**Panel (a), vertical axis.** Dispersion is the attraction from correlated excitations of two atoms. Here it is computed to second order, without exchange, for a model pair: one electron bound harmonically to each of two centres, A and B, 4 bohr apart. Each point is the energy gained when electron 1 is excited into angular momentum $l$ about A.

**Panel (a), the column at $l=16$.** Count the decades between circle and cross. The orbitals are identical and the long-range repulsion is unchanged; the cross only has the $1/r_{12}$ singularity smoothed away. So the slow tail exists because of that singularity. It puts a kink in the wavefunction where the electrons meet, away from A, and angular functions about A must become ever finer to resolve it.

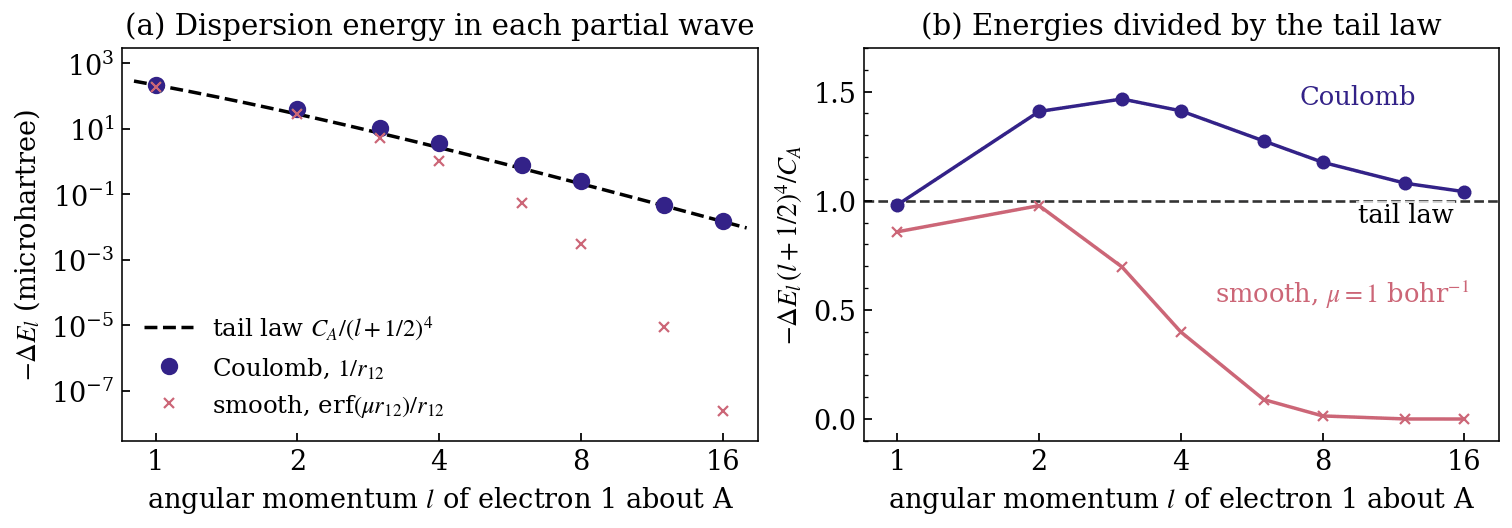

**Panel (a), the dashed line's right end.** A fourth-power decay stops slowly. Summing the law beyond $l=16$ leaves about $C_A/(3\cdot17^3)$, which is $16.5^4/(3\cdot17^3)\approx5$ times the law's value at $l=16$. With that value near 0.015 microhartree, some 0.08 is still to come.

**Panel (b), the Coulomb points at $l=2$ and $l=4$.** They stand at the same height, so the crosses below them directly compare how much survives smoothing. At $l=2$ it is $0.98/1.41\approx70\,\%$. Do the same division at $l=4$: well under half is left. The low waves are therefore largely supported by the smooth part of the repulsion, and the kink takes over as $l$ grows. The exact shares belong to this smoothing parameter, $\mu=1$ bohr⁻¹; a larger $\mu$ would preserve more at each $l$.

**Panel (b), the first Coulomb point.** It lies almost on the tail law, yet its neighbours leave the line. That agreement is a crossing. The evidence for the law is at the other end, where successive points settle towards one.